\section*{Centroid shift of the $5d$ configuration by ligand polarisation}

\subsection*{Statement}

Consider an ion with one electron outside closed shells, such as Ce$^{3+}$ in the configurations $4f^1$ and $5d^1$. It is surrounded by a finite set of polarisable anions at positions $\mathbf R_i$, measured from its nucleus. SI units are used, $e>0$ is the elementary charge, and $K=e^2/(4\pi\epsilon_0)$. The symbol $\alpha_i$ denotes a polarisability volume: in a field $\mathbf F$, anion $i$ acquires the dipole moment $4\pi\epsilon_0\alpha_i\mathbf F$.

The \emph{centroid} $C_{nl}$ of a configuration is the mean energy of its $2(2l+1)$ states. With $E^0_{nl}$ the centroid in the absence of the surroundings, the \emph{centroid shift} is
\begin{equation}
\varepsilon_{\mathrm{tot}}=\left(E^0_{5d}-E^0_{4f}\right)-\left(C_{5d}-C_{4f}\right),
\label{eq:def}
\end{equation}
so that a positive shift lowers $5d$ relative to $4f$. Under the premises listed below,
\begin{equation}
\varepsilon_{\mathrm{tot}}=\frac K2\sum_i\alpha_i\left[\left\langle\frac1{(R_i^2-r^2)^2}\right\rangle_{5d}-\left\langle\frac1{(R_i^2-r^2)^2}\right\rangle_{4f}\right],
\label{eq:total}
\end{equation}
where $r$ is the distance of the electron from the nucleus and $\langle\cdots\rangle_{nl}$ is the average over the radial density of the shell. The leading term of this expression in powers of $r/R_i$ is the ligand-polarisation formula
\begin{equation}
\varepsilon_{\mathrm c}=\frac{e^2}{4\pi\epsilon_0}\left(\langle r^2\rangle_{5d}-\langle r^2\rangle_{4f}\right)\sum_i\frac{\alpha_i}{R_i^6}.
\label{eq:main}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item The core is rigid and spherical. The electron moves in a central potential, with orbitals $P_{nl}(r)Y_{lm}/r$ and $\int P_{nl}^2\,dr=1$. Its states are confined to a sphere $r\le r_0$ that contains no other ion. There is no overlap, exchange or charge transfer with the anions.
\item The surrounding ions carry fixed point charges, which produce the electrostatic potential $\phi(\mathbf r)$ inside that sphere.
\item Each anion also has an electric dipole operator $\mathbf d_i$, which couples to the field at its centre. Its ground state is non-degenerate and spherically symmetric, and its excited states $p$ lie at energies $\Delta_{ip}>0$ above it. The induced dipoles do not act on one another.
\item The potential $\phi$ and the spin--orbit coupling are kept to first order, and the coupling to the anion dipoles to second order.
\item The anions are fast. The energies $\Delta_{ip}$ are large compared with the changes of electron energy that the coupling induces, and the limit is taken in which those changes are dropped beside $\Delta_{ip}$.
\end{enumerate}

These premises set the range of validity of Eq.~\eqref{eq:total}. Replacing $\varepsilon_{\mathrm{tot}}$ by $\varepsilon_{\mathrm c}$ uses the further condition $r_0^2\ll R_i^2$.

\subsection*{Proof}

\paragraph{Step 1: the coupling.}
When the electron is at $\mathbf r$, the field at anion $i$ is
\begin{equation}
\mathbf F_i(\mathbf r)=\mathbf G_i+\mathbf f_i(\mathbf r),\qquad
\mathbf f_i(\mathbf r)=-\frac{e}{4\pi\epsilon_0}\,\frac{\mathbf R_i-\mathbf r}{|\mathbf R_i-\mathbf r|^3}.
\label{eq:field}
\end{equation}
Here $\mathbf f_i$ is the Coulomb field of the electron. The field $\mathbf G_i$ comes from the core and the other fixed charges and does not depend on $\mathbf r$. The perturbation of the central-field electron and the free anions is
\begin{equation}
W=-e\phi(\mathbf r)+\zeta(r)\,\mathbf l\cdot\mathbf s+V,\qquad
V=-\sum_i\mathbf d_i\cdot\mathbf F_i(\mathbf r),
\label{eq:pert}
\end{equation}
where $\zeta(r)$ is the radial spin--orbit function.

\paragraph{Step 2: elimination of the anion states.}
A spherical ground state has $\langle0|\mathbf d_i|0\rangle=0$, so $V$ contributes nothing in first order. In second order, one factor $V$ excites a single anion, and the other factor must return that same anion to its ground state. Terms that join two different anions therefore vanish. Between states $a$ and $a'$ of one shell, both of unperturbed energy $E_a$, degenerate perturbation theory gives
\begin{equation}
H^{(2)}_{a'a}=-\sum_i\sum_{p\ne0}\sum_b\sum_{\mu,\nu}
\frac{\langle a'|F_{i\mu}|b\rangle\langle b|F_{i\nu}|a\rangle\,
\langle0|d_{i\mu}|p\rangle\langle p|d_{i\nu}|0\rangle}
{\Delta_{ip}+E_b-E_a}.
\label{eq:second}
\end{equation}
The index $b$ runs over all states of the electron, and $\mu,\nu$ label Cartesian components.

By premise 5 the denominator becomes $\Delta_{ip}$, which is independent of $b$. The completeness relation $\sum_b|b\rangle\langle b|=1$ then turns the two electronic factors into $\langle a'|F_{i\mu}F_{i\nu}|a\rangle$. The remaining sum over $p$ is half the static polarisability tensor of the anion, which is isotropic for a spherical ground state:
\begin{equation}
2\sum_{p\ne0}\frac{\langle0|d_{i\mu}|p\rangle\langle p|d_{i\nu}|0\rangle}{\Delta_{ip}}
=4\pi\epsilon_0\,\alpha_i\,\delta_{\mu\nu}.
\label{eq:alpha}
\end{equation}
Hence $H^{(2)}_{a'a}=\langle a'|U|a\rangle$, with the local potential
\begin{equation}
U(\mathbf r)=-\frac12\sum_i4\pi\epsilon_0\,\alpha_i\,|\mathbf F_i(\mathbf r)|^2 .
\label{eq:U}
\end{equation}

\paragraph{Step 3: the centroid as a spherical average.}
To the orders of premise 4, the level shifts within a shell are the eigenvalues of the matrix of $-e\phi+\zeta\,\mathbf l\cdot\mathbf s+U$ in that shell. Their mean is the trace divided by $2(2l+1)$, so no diagonalisation is needed. The spin--orbit term has zero trace because each spin matrix has zero trace. For the other terms we use Uns\"old's theorem,
\begin{equation}
\sum_{m=-l}^{l}|Y_{lm}|^2=\frac{2l+1}{4\pi}.
\label{eq:unsold}
\end{equation}
For a spin-independent function $g(\mathbf r)$ it gives
\begin{equation}
\frac1{2(2l+1)}\sum_a\langle a|g|a\rangle=\int_0^{r_0}P_{nl}^2(r)\,\overline g(r)\,dr=\langle\overline g\rangle_{nl},
\label{eq:trace}
\end{equation}
where $\overline g=(4\pi)^{-1}\int g\,d\Omega$ is the mean over the directions of $\mathbf r$. The centroid is therefore
\begin{equation}
C_{nl}=E^0_{nl}+\left\langle-e\overline\phi+\overline U\right\rangle_{nl}.
\label{eq:centroid}
\end{equation}

\paragraph{Step 4: the terms common to both shells.}
The sphere $r\le r_0$ contains none of the sources of $\phi$, so $\phi$ obeys Laplace's equation there. Each Cartesian component of $\mathbf f_i$ is proportional to a derivative of $1/|\mathbf R_i-\mathbf r|$ and also obeys Laplace's equation as a function of $\mathbf r$. By the mean-value theorem, the average of a harmonic function over a spherical surface equals its value at the centre:
\begin{equation}
\overline\phi=\phi(0),\qquad\overline{\mathbf f_i}=\mathbf f_i(0).
\label{eq:mean}
\end{equation}
The point charges thus move both centroids by the same amount, $-e\phi(0)$. Squaring Eq.~\eqref{eq:field} and averaging gives
\begin{equation}
\begin{split}
\overline{|\mathbf F_i|^2}&=|\mathbf G_i|^2+2\,\mathbf G_i\cdot\mathbf f_i(0)+\overline{|\mathbf f_i|^2}\\
&=|\mathbf F_i(0)|^2+\left[\overline{|\mathbf f_i|^2}-|\mathbf f_i(0)|^2\right].
\end{split}
\label{eq:variance}
\end{equation}
The first term of the last line contains the whole dependence on $\mathbf G_i$ and is independent of $r$. The bracket is the variance of the electron's field over the directions of $\mathbf r$.

\paragraph{Step 5: the angular integral.}
From Eq.~\eqref{eq:field}, $|\mathbf f_i|^2=(e/4\pi\epsilon_0)^2|\mathbf R_i-\mathbf r|^{-4}$. Let $u$ be the cosine of the angle between $\mathbf r$ and $\mathbf R_i$, and drop the index $i$ for this step. For $r<R$,
\begin{equation}
\begin{split}
\overline{|\mathbf R-\mathbf r|^{-4}}
&=\frac12\int_{-1}^{1}\frac{du}{(R^2+r^2-2Rru)^2}\\
&=\frac1{4Rr}\left[\frac1{(R-r)^2}-\frac1{(R+r)^2}\right]
=\frac1{(R^2-r^2)^2}.
\end{split}
\label{eq:angular}
\end{equation}
Insert Eqs.~\eqref{eq:U} and \eqref{eq:mean}--\eqref{eq:angular} into Eq.~\eqref{eq:centroid}, and use $4\pi\epsilon_0(e/4\pi\epsilon_0)^2=K$. The result is
\begin{equation}
C_{nl}=E^0_{nl}+E_*-\frac K2\sum_i\alpha_i\left[\left\langle\frac1{(R_i^2-r^2)^2}\right\rangle_{nl}-\frac1{R_i^4}\right],
\label{eq:Cnl}
\end{equation}
where $E_*=-e\phi(0)+U(0)$ is the same for both shells. In the difference \eqref{eq:def}, $E_*$ and the terms in $R_i^{-4}$ cancel. This proves Eq.~\eqref{eq:total}.

\paragraph{Step 6: expansion in the size of the orbitals.}
Put $x=r^2/R_i^2$. The series $(1-x)^{-2}=\sum_{k\ge0}(k+1)x^k$ converges uniformly for $x\le r_0^2/R_i^2<1$, so it may be averaged term by term. The term $k=0$ cancels between the two normalised shells, which leaves
\begin{equation}
\varepsilon_{\mathrm{tot}}=\frac K2\sum_{k=1}^{\infty}(k+1)\left(\langle r^{2k}\rangle_{5d}-\langle r^{2k}\rangle_{4f}\right)\sum_i\frac{\alpha_i}{R_i^{2k+4}}.
\label{eq:series}
\end{equation}
In the term $k=1$ the factor $k+1=2$ cancels the factor $1/2$, and that term is Eq.~\eqref{eq:main}.

The remainder follows from the identity
\begin{equation}
\frac1{(1-x)^2}-1=2x\,[1+\eta(x)],\qquad\eta(x)=\frac{x(3-2x)}{2(1-x)^2}.
\label{eq:eta}
\end{equation}
The power series of $\eta$ has positive coefficients, so $\eta$ increases from $\eta(0)=0$. For each shell and each anion, the terms $k\ge2$ therefore add to the term $k=1$ a fraction between zero and $\eta(r_0^2/R_i^2)$. This bound vanishes in proportion to $r_0^2/R_i^2$ as that ratio tends to zero, which completes the proof.

\subsection*{Consequences}

\paragraph{The shift is a correlation energy.}
Suppose that the anions responded to the field of the shell-averaged charge density. Equation~\eqref{eq:U} would then contain $|\overline{\mathbf F_i}|^2=|\mathbf F_i(0)|^2$ for both shells, and the shift would be zero. The shift comes from the variance in Eq.~\eqref{eq:variance}, that is, from induced dipoles that follow the instantaneous position of the electron. With $\mathbf n_i=\mathbf R_i/R_i$, the fluctuating field to first order in $r$ is that of the dipole $-e\mathbf r$:
\begin{equation}
\mathbf f_i(\mathbf r)-\mathbf f_i(0)\simeq-\frac{e}{4\pi\epsilon_0}\,\frac{3\mathbf n_i(\mathbf n_i\cdot\mathbf r)-\mathbf r}{R_i^3}.
\label{eq:dipole}
\end{equation}
The square of the vector in the numerator is $r^2(1+3u^2)$, whose angular mean is $2r^2$. Anion $i$ thus lowers the centroid of a shell by $K\alpha_i\langle r^2\rangle_{nl}/R_i^6$, which identifies $\varepsilon_{\mathrm c}$ as the dipole--induced-dipole part of the shift.

\paragraph{Sign and geometry.}
Equation~\eqref{eq:alpha} makes $\alpha_i$ positive, so $\varepsilon_{\mathrm c}>0$ whenever $\langle r^2\rangle_{5d}>\langle r^2\rangle_{4f}$. The contributions of the anions add, and they depend on the distances but not on the directions of the anions. If all distances are multiplied by $\lambda$ at fixed polarisabilities and radial functions, $\varepsilon_{\mathrm c}$ is multiplied by $\lambda^{-6}$.

\subsection*{Numerical illustration: Ce$^{3+}$ in a model aluminate}

Take Ce$^{3+}$ on a cation site of a model oxide that stands for hosts of the kind of YAlO$_3$ and YAG (Y$_3$Al$_5$O$_{12}$). All parameters are assumed, and the results belong to the model and not to either crystal.

For the ion, assume $\langle r^2\rangle_{5d}=1.60\ \text{\AA}^2$ and $\langle r^2\rangle_{4f}=0.36\ \text{\AA}^2$. Expressed as a wavenumber, with $1\ \text{\AA}^3=10^{-30}\ \mathrm m^3$, Eq.~\eqref{eq:main} becomes
\begin{equation}
\frac{\varepsilon_{\mathrm c}}{hc}=1.44 \times 10^{17}\ \mathrm{cm}^{-1}\;\sum_i\frac{\alpha_i/\text{\AA}^3}{(R_i/\mathrm{pm})^6}.
\label{eq:practical}
\end{equation}
For every oxide ion, assume $\alpha=2.0\ \text{\AA}^3$. Compare two assumed sites. Site A has eight anions, four at $230$ pm and four at $245$ pm. Site B has twelve anions, four each at $235$, $260$ and $320$ pm.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Site A & Site B\\
\hline
$\sum_i(R_i/\mathrm{pm})^{-6}$ & $4.55 \times 10^{-14}$ & $4.04 \times 10^{-14}$\\
$\varepsilon_{\mathrm c}/hc$ (cm$^{-1}$) & $1.31 \times 10^{4}$ & $1.16 \times 10^{4}$\\
$\varepsilon_{\mathrm c}$ (eV) & $1.63$ & $1.44$\\
\hline
\end{tabular}
\end{center}

Site B has more anions but the smaller leading term $\varepsilon_{\mathrm c}/hc$, by $1500\ \mathrm{cm}^{-1}$. Its inner eight anions are farther away than those of site A, and its outer four supply just $9.2$ per cent of its sum.

The terms $k\ge2$ require the higher radial moments. To fix them, assume further that each radial density is concentrated at its root-mean-square radius, $126$ pm for $5d$ and $60$ pm for $4f$. Both radii are smaller than every anion distance, so Eq.~\eqref{eq:total} applies. It gives $\varepsilon_{\mathrm{tot}}=3.02$ eV for site A and $2.52$ eV for site B, which are $1.86$ and $1.75$ times the respective values of $\varepsilon_{\mathrm c}$. At these radii the higher terms together are comparable with $\varepsilon_{\mathrm c}$, which supplies more than half of the shift at each site, and site A keeps the larger shift.

The expansion of Step 6 is illustrated in the figure, which compares the contribution of one anion to Eq.~\eqref{eq:total} with its leading term, Eq.~\eqref{eq:main}, as a function of the distance $R$, for $\alpha=2.0\ \text{\AA}^3$ and the same concentrated radial densities. Both fall steeply, and the full result lies above the $R^{-6}$ term throughout. Their ratio decreases from 1.93 at $R=230$ pm to 1.36 at $R=320$ pm, so the higher terms matter most for the nearest anions.

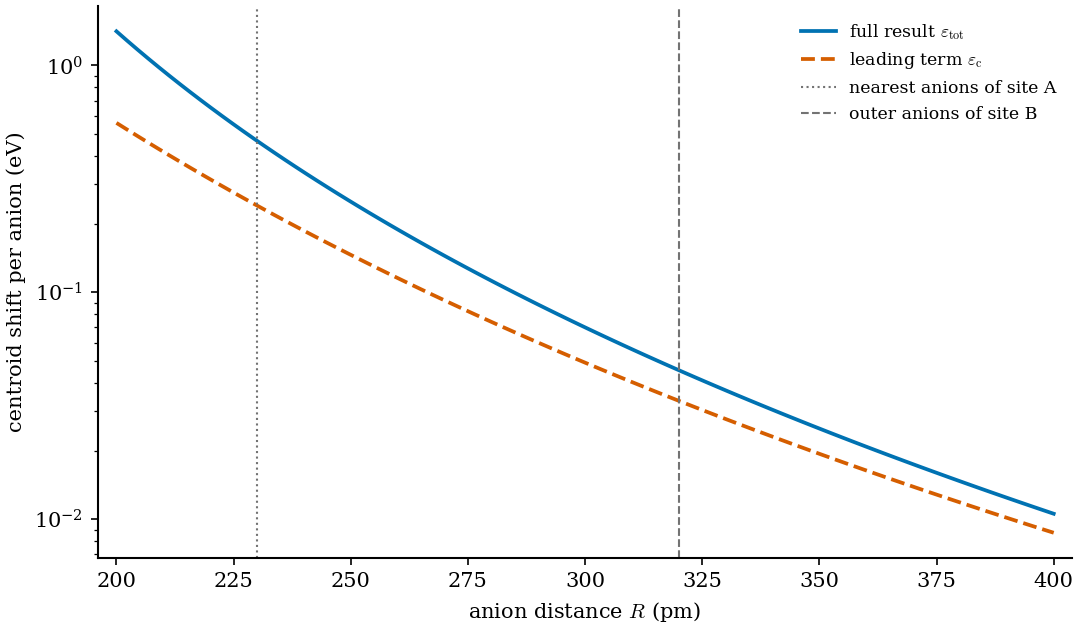

